# Germanium pile-up in parabolic selective oxidation of bulk SiGe

**Student:** An oxide grows on thick SiGe, takes the silicon and leaves the germanium behind. Rejected germanium keeps arriving at the interface. How can the germanium fraction there stay constant?

**Lecturer:** The amount of rejected germanium and the width over which it spreads can grow by the same law in time. To prove that they do, we need premises.

1. The alloy fills a half-space and starts with a uniform germanium atomic fraction $x_0$, where $0<x_0<1$. Everything depends on one coordinate $z$, which points into the alloy, with $z=0$ at the original surface.
2. The alloy has $N$ atoms per volume at every composition. Silicon and germanium exchange places one for one, the deep alloy is at rest, and the germanium flux is $J=-ND\,\partial x/\partial z$ with constant $D$.
3. The oxide takes up silicon alone. Germanium neither enters the oxide nor escapes, and no separate germanium layer forms at the interface.
4. The oxide thickness is $X=\sqrt{Bt}$ with constant $B$, and the oxide holds $N_{\rm ox}$ silicon atoms per volume.
5. The alloy is a single solid phase for $x<x_m$, where $x_0<x_m\le 1$.

The alloy now begins at $z=s(t)$, with $s(0)=0$. I write $v=ds/dt$ for the speed of this front and $x_s$ for the germanium fraction at $z=s$, on the alloy side.

## From oxide thickness to front position

**Student:** Premise 4 gives the oxide thickness. May I use $X$ for $s$?

**Lecturer:** No, because $s$ is the thickness of alloy consumed. Count atoms in the frame of the front. The germanium flux relative to the front is $J-Nx_sv$, and premise 3 makes it zero:

$$J(s)=Nx_sv .$$

By the one-for-one exchange, the silicon flux in the fixed frame is $-J$. Relative to the front it is

$$-J(s)-N(1-x_s)v=-Nx_sv-N(1-x_s)v=-Nv .$$

The minus sign means that silicon passes towards the oxide, at the rate $Nv$ per area. The oxide therefore thickens at the rate

$$\frac{dX}{dt}=\frac{N}{N_{\rm ox}}\,v=r\,v,\qquad r=\frac{N}{N_{\rm ox}} .$$

Both thicknesses start at zero, so $X=rs$. With $X=\sqrt{Bt}$ this gives

$$s=2\lambda\sqrt{Dt},\qquad \lambda=\frac{1}{2r}\sqrt{\frac{B}{D}},\qquad v=\lambda\sqrt{\frac{D}{t}} . \tag{1}$$

The number $\lambda$ compares the advance of the front with the spread by diffusion, and it doesn't depend on time.

## The condition at the front

**Student:** I'd challenge the germanium balance. The original alloy contains the fraction $x_0$. Shouldn't the front reject $x_0v$ instead of $x_sv$?

**Lecturer:** The front meets the enriched alloy next to it, whose fraction is $x_s$. Inserting the diffusion flux into $J(s)=Nx_sv$ gives

$$-D\left.\frac{\partial x}{\partial z}\right|_{s}=v\,x_s . \tag{2}$$

Your $x_0$ belongs to the balance over the whole alloy. The consumed thickness $s$ originally held germanium equal to $x_0s$, in units of $N$ per area. All of it must now appear as an excess in the remaining alloy:

$$\int_s^\infty (x-x_0)\,dz=x_0s . \tag{3}$$

Differentiate this in time. The moving lower limit contributes $-v(x_s-x_0)$. Inside the alloy, conservation of germanium gives

$$\frac{\partial x}{\partial t}=D\frac{\partial^2x}{\partial z^2}, \tag{4}$$

and its integral from $s$ to infinity is $-D\,\partial x/\partial z|_s$, since the gradient vanishes at great depth. Hence

$$-v(x_s-x_0)-D\left.\frac{\partial x}{\partial z}\right|_s=x_0v .$$

The terms with $x_0$ cancel, and condition (2) remains. The local and the global balance agree.

## Solving for the profile

**Student:** The boundary moves. How do you solve the diffusion equation without following it step by step?

**Lecturer:** Look for a profile that depends on one scaled depth:

$$x(z,t)=f(\eta),\qquad \eta=\frac{z}{2\sqrt{Dt}} .$$

By (1), the front sits at the fixed value $\eta=\lambda$. The chain rule gives

$$\frac{\partial x}{\partial t}=-\frac{\eta}{2t}f',\qquad \frac{\partial x}{\partial z}=\frac{f'}{2\sqrt{Dt}},\qquad \frac{\partial^2x}{\partial z^2}=\frac{f''}{4Dt} .$$

Insert these into (4) and multiply by $4t$:

$$f''+2\eta f'=0 .$$

This is a first-order equation for $f'$, so $f'$ is a constant times $e^{-\eta^2}$. At any fixed $z>0$, $\eta$ tends to infinity as $t\to0$. The uniform start and the unchanged deep alloy therefore impose the same condition, $f(\infty)=x_0$. With

$$\operatorname{erfc}\eta=\frac{2}{\sqrt\pi}\int_\eta^\infty e^{-u^2}du$$

the solution is

$$f(\eta)=x_0+A\operatorname{erfc}\eta,\qquad f'(\eta)=-\frac{2A}{\sqrt\pi}e^{-\eta^2} .$$

**Student:** Condition (2) still contains time through $v$. Doesn't that spoil the scaling?

**Lecturer:** Substitute and see:

$$-\frac{D}{2\sqrt{Dt}}\,f'(\lambda)=\lambda\sqrt{\frac{D}{t}}\,f(\lambda)
\quad\Longrightarrow\quad -f'(\lambda)=2\lambda f(\lambda) .$$

Both sides carried the factor $\sqrt{D/t}$, so time cancels. Since $f(\lambda)=x_s$, the derivative of $f$ gives

$$\frac{2A}{\sqrt\pi}e^{-\lambda^2}=2\lambda x_s
\quad\Longrightarrow\quad A=\sqrt\pi\,\lambda e^{\lambda^2}x_s .$$

Put this into $x_s=x_0+A\operatorname{erfc}\lambda$ and define

$$F(\lambda)=\sqrt\pi\,\lambda e^{\lambda^2}\operatorname{erfc}\lambda .$$

Then $x_s=x_0+F(\lambda)x_s$, and therefore

$$\boxed{x_s=\frac{x_0}{1-\sqrt\pi\,\lambda e^{\lambda^2}\operatorname{erfc}\lambda}} \tag{5}$$

The whole profile is

$$x(z,t)=x_0+(x_s-x_0)\,\frac{\operatorname{erfc}\!\big(z/2\sqrt{Dt}\big)}{\operatorname{erfc}\lambda},\qquad z\ge s(t) .$$

This also answers your first question. By (3), the excess germanium is $x_0s=2x_0\lambda\sqrt{Dt}$. Divided by the diffusion length $2\sqrt{Dt}$, it is $x_0\lambda$ at every time.

## Could another profile satisfy the same conditions?

**Student:** You guessed the scaled form. Perhaps a different solution has a varying interface fraction.

**Lecturer:** Let $w$ be the difference of two smooth solutions for the same front. Assume that $w$ and its gradient decay fast enough at depth for the following integrals to exist, and that $\int_s^\infty|w|\,dz\to0$ as $t\to0$, which expresses the common uniform start. By linearity, $w$ obeys (4) and (2). For $\varepsilon>0$ take

$$\phi(w)=\sqrt{w^2+\varepsilon^2}-\varepsilon,\qquad \phi''(w)=\frac{\varepsilon^2}{(w^2+\varepsilon^2)^{3/2}}>0 .$$

Differentiate the integral of $\phi$, integrate by parts and use (2). With $w_s=w(s,t)$,

$$\frac{d}{dt}\int_s^\infty\phi\,dz
=v\big[w_s\phi'(w_s)-\phi(w_s)\big]-D\int_s^\infty\phi''\left(\frac{\partial w}{\partial z}\right)^2dz .$$

The last term isn't positive. The bracket equals

$$w_s\phi'(w_s)-\phi(w_s)=\varepsilon-\frac{\varepsilon^2}{\sqrt{w_s^2+\varepsilon^2}}\le\varepsilon .$$

Since $0\le\phi\le|w|$, the integral of $\phi$ starts at zero, so

$$\int_s^\infty\phi\,dz\le\varepsilon s(t) .$$

As $\varepsilon\to0$, $\phi$ rises to $|w|$ while the bound goes to zero. By monotone convergence $\int_s^\infty|w|\,dz=0$, and the two solutions coincide. The scaled profile is the solution in this class.

## When the result is admissible

**Student:** The denominator in (5) worries me. Can it vanish or change sign?

**Lecturer:** In $F=2\lambda e^{\lambda^2}\int_\lambda^\infty e^{-u^2}du$, substitute $u=\lambda+y/(2\lambda)$. Then $u^2=\lambda^2+y+y^2/(4\lambda^2)$ and $du=dy/(2\lambda)$, so

$$F(\lambda)=\int_0^\infty \exp\!\left(-y-\frac{y^2}{4\lambda^2}\right)dy . \tag{6}$$

For $\lambda>0$ the integrand is positive, lies below $e^{-y}$ for $y>0$, and increases with $\lambda$. Hence $0<F<1$, and $F$ increases. The denominator stays positive.

The ends follow from (6) as well. Dropping $e^{-y}\le1$ gives $F\le\sqrt\pi\,\lambda$, so $F\to0$ as $\lambda\to0$. Using $1-e^{-q}\le q$ gives

$$1-F\le\int_0^\infty e^{-y}\frac{y^2}{4\lambda^2}dy=\frac{1}{2\lambda^2},$$

so $F\to1$ as $\lambda\to\infty$.

**Student:** Then (5) can return a fraction above one. Do I stop the oxidation when $x_s$ reaches one?

**Lecturer:** There is no such moment in this model, because $x_s$ doesn't change with time. The restriction falls on $\lambda$. Premise 5 requires $x_s<x_m$, which by (5) means

$$F(\lambda)<1-\frac{x_0}{x_m} . \tag{7}$$

The right side lies between 0 and 1, so there is one value $\lambda_m$ at which equality holds, and (7) is the condition $\lambda<\lambda_m$. It covers the whole alloy, since $f'<0$ puts the largest fraction at the front. If the solid phase extends to pure germanium, $x_m=1$ and the condition becomes $x_s<1$. With a lower phase limit, $x_s<1$ isn't enough.

By (1), the condition can also be read as a demand on interdiffusion:

$$D>D_m=\frac{B}{4r^2\lambda_m^2} . \tag{8}$$

At fixed $B$ and $r$, a larger $D$ lowers $\lambda$, then $F$, then $x_s$. In the limit of large $D$, $x_s\to x_0$.

## A numerical illustration

**Student:** Let me try Si$_{1-x_0}$Ge$_{x_0}$ with $x_0$ = 0.2, at 1100 °C for 3600 s. What else do I need?

**Lecturer:** Four parameters of a model alloy and its oxide at that temperature, all assumed:

| Assumed parameter | Value |
|---|---|
| Interdiffusivity $D$ | 5 × 10⁻¹⁴ cm²/s |
| Parabolic constant $B$ of the oxide thickness | 8 × 10⁻¹⁴ cm²/s |
| Thickness ratio $r=X/s$ | 2.2 |
| Solid-phase limit $x_m$ | 0.5 |

**Student:** Equation (1) gives $\lambda$ = 0.287. Then $F(\lambda)$ = 0.379, and (5) gives $x_s$ = 0.322.

**Lecturer:** Now check whether that is admissible.

**Student:** The fraction is below $x_m$. Solving (7) as an equality gives $\lambda_m$ = 0.593, and (8) gives $D_m$ = 1.18 × 10⁻¹⁴ cm²/s. The assumed $D$ is larger, so the interdiffusion is fast enough.

**Lecturer:** And the thicknesses?

**Student:** The oxide is 170 nm thick and has consumed 77.1 nm of alloy. The diffusion length $2\sqrt{Dt}$ is 268 nm. If I had put the oxide thickness in place of $s$, I'd have found an interface fraction of 0.527, and I'd have wrongly rejected this case as lying above $x_m$.

**Lecturer:** What changes if you oxidise four times as long?

**Student:** Both thicknesses and the diffusion length double, because each grows as $\sqrt t$. The ratio $\lambda$ stays the same, so the interface fraction of this model is still 0.322.

The germanium fraction $x$ is plotted against the depth $z-s$ below the moving interface at three times, each four times the one before, with $x_0$ = 0.2, $D$ = 5 × 10⁻¹⁴ cm²/s, $B$ = 8 × 10⁻¹⁴ cm²/s and $r$ = 2.2 held fixed. Every profile starts from the same $x_s$ at the interface and falls towards $x_0$. The enriched layer doubles in width from each curve to the next, which makes room for the rejected germanium.

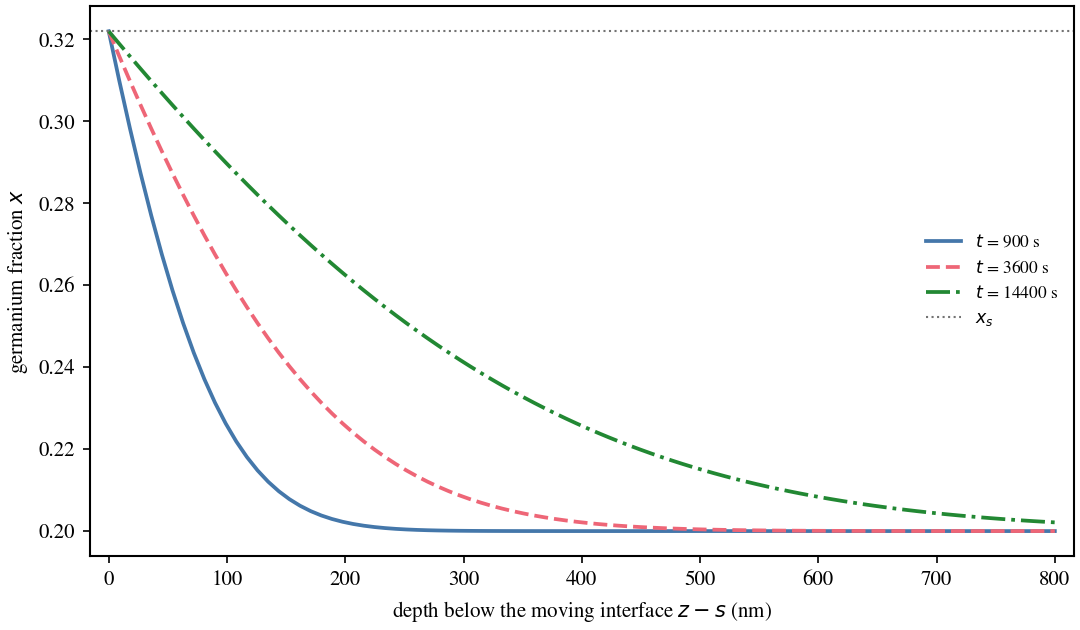

